**Sweep rate and a four-level nuclear spin: which way does the population move?**

**Question.** A model ionized donor in a doped semiconductor has an assumed nuclear spin j = 3/2. Its Hamiltonian is H = ħγB(t)·J, with J dimensionless and an assumed γ = 5 × 10⁷ s⁻¹ T⁻¹. There is no quadrupole coupling and no relaxation. The field is B = (B⊥, 0, bt), with B⊥ = 10⁻⁵ T and b = 0.01 T/s, and t runs from −∞ to +∞. The spin starts in m = 3/2, where m is measured along the fixed z axis.

How does the final population of m′ = 1/2 respond if the sweep rate b alone is (a) raised by half, (b) halved, (c) raised tenfold?

**The result needed**

H is linear in J, so the evolution is a rotation whose Euler angles are the same for every j. The two outer z rotations add phases to the states m and m′, and these drop out of probabilities. What remains is Majorana's formula:

P(m→m′) = |d^j_{m′m}(β)|², with sin²(β/2) = p,

where p is the flip probability of a spin 1/2 with the same γ in the same field.

For a start in m = j, picture the spin as 2j spin halves in a symmetric state, all up. Each evolves identically and ends down with probability p. Reaching m′ takes j − m′ flips, so

P(j→m′) = C(2j, j−m′) p^(j−m′) (1−p)^(j+m′).

For the spin 1/2, the coupling is V = ħγB⊥/2 and the level difference changes at the rate ħγb. The Landau–Zener formula gives the probability of keeping m:

1 − p = exp[−2πV²/(ħ·ħγb)] = e^(−A), with A = πγB⊥²/(2b).

**Prediction by reasoning**

The state m′ = 1/2 requires one flip out of three:

P = 3p(1−p)² = 3(1−q)q², with q = 1 − p = e^(−A).

A faster sweep leaves less time to flip, so q grows with b. The derivative 6q − 9q² is positive below q = 2/3 and negative above it. P therefore peaks at A = ln(3/2), which means

b* = πγB⊥²/(2 ln(3/2)) = 0.0194 T/s.

The original rate lies below b*, and there P = 0.339.

(a) The new rate, 0.0150 T/s, is still below b*. P rises.

(b) The rate moves away from the peak on the slow side. P falls, because more spins flip two or three times.

(c) The rate is now beyond the peak, so the slope at the start does not settle the sign. A bound does: P ≤ 3p, and p = 1 − e^(−A) ≤ A. Tenfold b divides A by ten, so P is at most three times the new A, or 0.236. This is below the original value, so P falls, now because few spins flip at all.

**Calculation**

| Sweep rate b (T/s) | p | P(3/2→1/2) | Change in P |
|---|---|---|---|
| 0.01 (original) | 0.544 | 0.339 | – |
| (a) 0.0150 | 0.408 | 0.429 | 0.0898 |
| (b) 0.00500 | 0.792 | 0.103 | −0.237 |
| (c) 0.100 | 0.0755 | 0.194 | −0.146 |

The signs are up, down, down, as predicted. Both slowing and strongly accelerating the sweep empty m′ = 1/2, but they send the population to opposite ends. The probability of staying in m = 3/2 is (1−p)³: 0.00898 in case (b) and 0.790 in case (c).

The population of m′ = 1/2 rises to a single maximum at b* and falls on both sides, toward m′ = −3/2 for slow sweeps and m′ = 3/2 for fast ones. The curves give the final populations of all four levels against the sweep rate b, for a start in m = 3/2 with γ = 5 × 10⁷ s⁻¹ T⁻¹ and B⊥ = 10⁻⁵ T held fixed. The points mark the four rates of the table on the curve for m′ = 1/2.

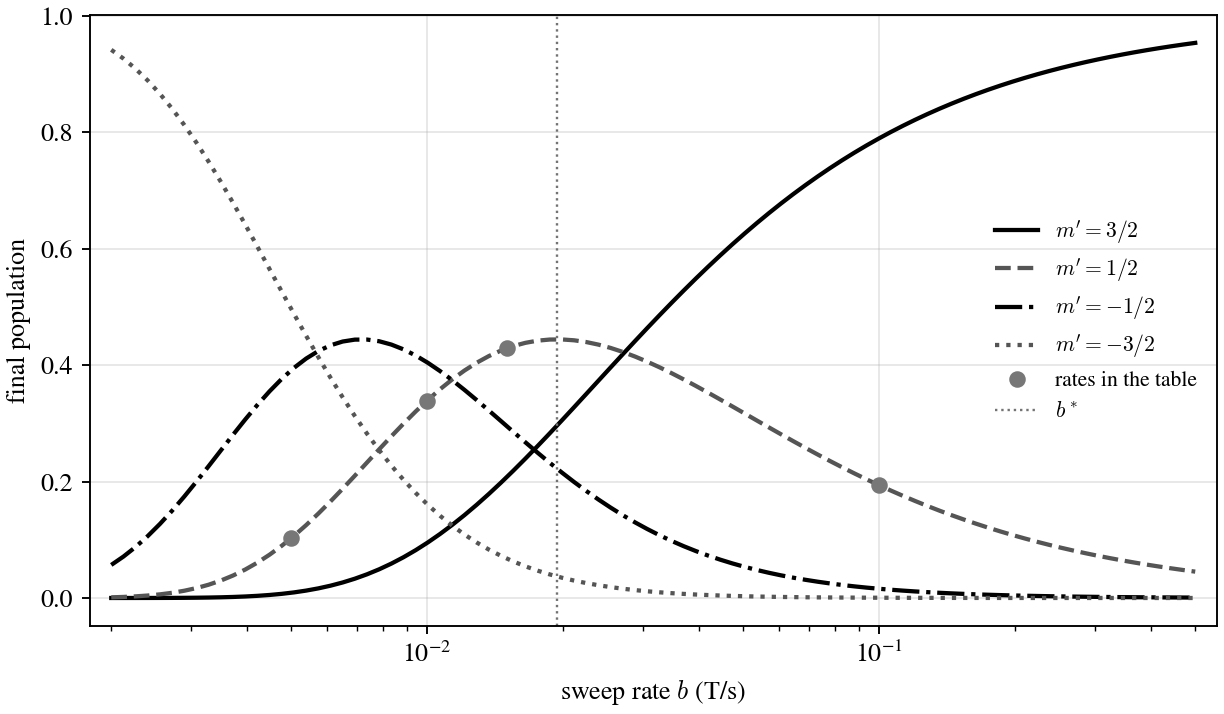

